# Identify the tail of a hop distribution

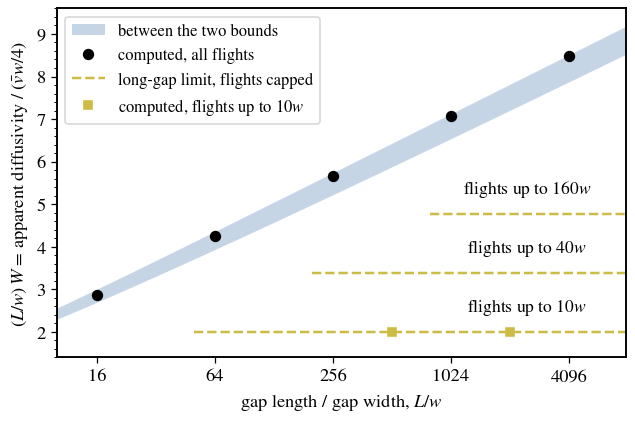

Gas crosses the gap between two parallel plates, a distance $w$ apart and unlimited in breadth. The molecules never collide with each other and never stick. Each wall hit sends them off in a random direction, by the cosine law. $W$ is the calculated probability that a molecule entering one end leaves at the other, a distance $L$ away; $\bar v$ is the mean molecular speed.

Let $p(s)$ be the probability density for a molecule leaving one plate to land on the other a distance $s$ further along the gap, with $s$ in units of $w$. For long hops, it follows one of these laws:

- **A:** $p \simeq C/|s|^2$
- **B:** $p \simeq C/|s|^3$
- **C:** $p \simeq C/|s|^4$

**Task.** Decide which law is at work from the spacing and slope of what is drawn. Then find $C$.

## Line of reasoning

**1. One dashed line: a diffusivity.** Start with the lowest dashed line. Here a molecule that would fly further than $10w$ along the gap stays where it is instead. The two squares belong to gaps whose lengths differ by a factor of four, yet they sit at the same height. That is ordinary diffusion: the apparent diffusivity doesn't depend on the length of the sample.

When all hops are short compared with the gap, the flow is set by the density gradient times the mean square hop. In the units of the vertical axis, the height of the line *is* the mean square hop, in units of $w^2$.

**2. Three dashed lines: the exponent.** Each cap is four times the one below it. Raising the cap from $c$ to $4c$ (in units of $w$) adds the hops in between, which contribute

$$2\int_c^{4c} s^2\,p(s)\,ds .$$

| Law | Added height | Upper step compared with lower step |
|---|---|---|
| A | $6Cc$ | four times as large |
| B | $2C\ln 4$ | equal |
| C | $3C/(2c)$ | one quarter as large |

Measure the two vertical steps between the dashed lines. Their ratio selects **law B**. Long hops become rarer just fast enough that every fourfold range of hop length contributes the same amount to the mean square.

**3. The size of a step: the prefactor.** Call the step you measured $\Delta$. Then $C=\Delta/(2\ln 4)\approx\Delta/2.77$, which comes out close to $\tfrac12$.

Geometry gives the same law. Over a long flight of length $r$, the path makes a cosine $w/r$ with the normal of each plate. Together with the usual $1/r^2$ spreading, the landing probability per unit area falls as $1/r^4$. But the strip of plate that can be reached at distance $s$ has an effective breadth that grows in proportion to $s$, and this restores one power.

**4. The black points: the gap sets its own cap.** Now all flights are allowed. A flight longer than the gap can't land on a wall inside it, so $L$ itself limits the hops. Neighbouring black points also differ by a factor of four in length. Compare their rise with $\Delta$: the two agree within reading accuracy. The apparent diffusivity therefore grows as

$$\frac{\bar v w}{4}\left[\ln\frac{L}{w}+\text{a bounded amount}\right].$$

Between the first and last black points it roughly triples, although gas, width and walls are unchanged.

**5. The band: no plateau further out.** Five points can't exclude a levelling-off beyond the last one. The band can, because its edges are proven lower and upper bounds on the transmission. Both continue beyond the frame as $\ln(L/w)$ plus a bounded amount, so the lower edge eventually passes any constant value you propose.

## Carry it over

Replace the plates by a long straight tube. Which law holds now?

The two small cosines and the $1/r^2$ spreading remain, but the perimeter is finite, so the reachable strip no longer broadens with distance. The tail falls at least as fast as in law C, the mean square hop converges, and a constant diffusivity exists for long tubes. A real slot of large but finite breadth shows both behaviours: the logarithm while $L$ is much smaller than the breadth, and an end to the growth once $L$ is well beyond it.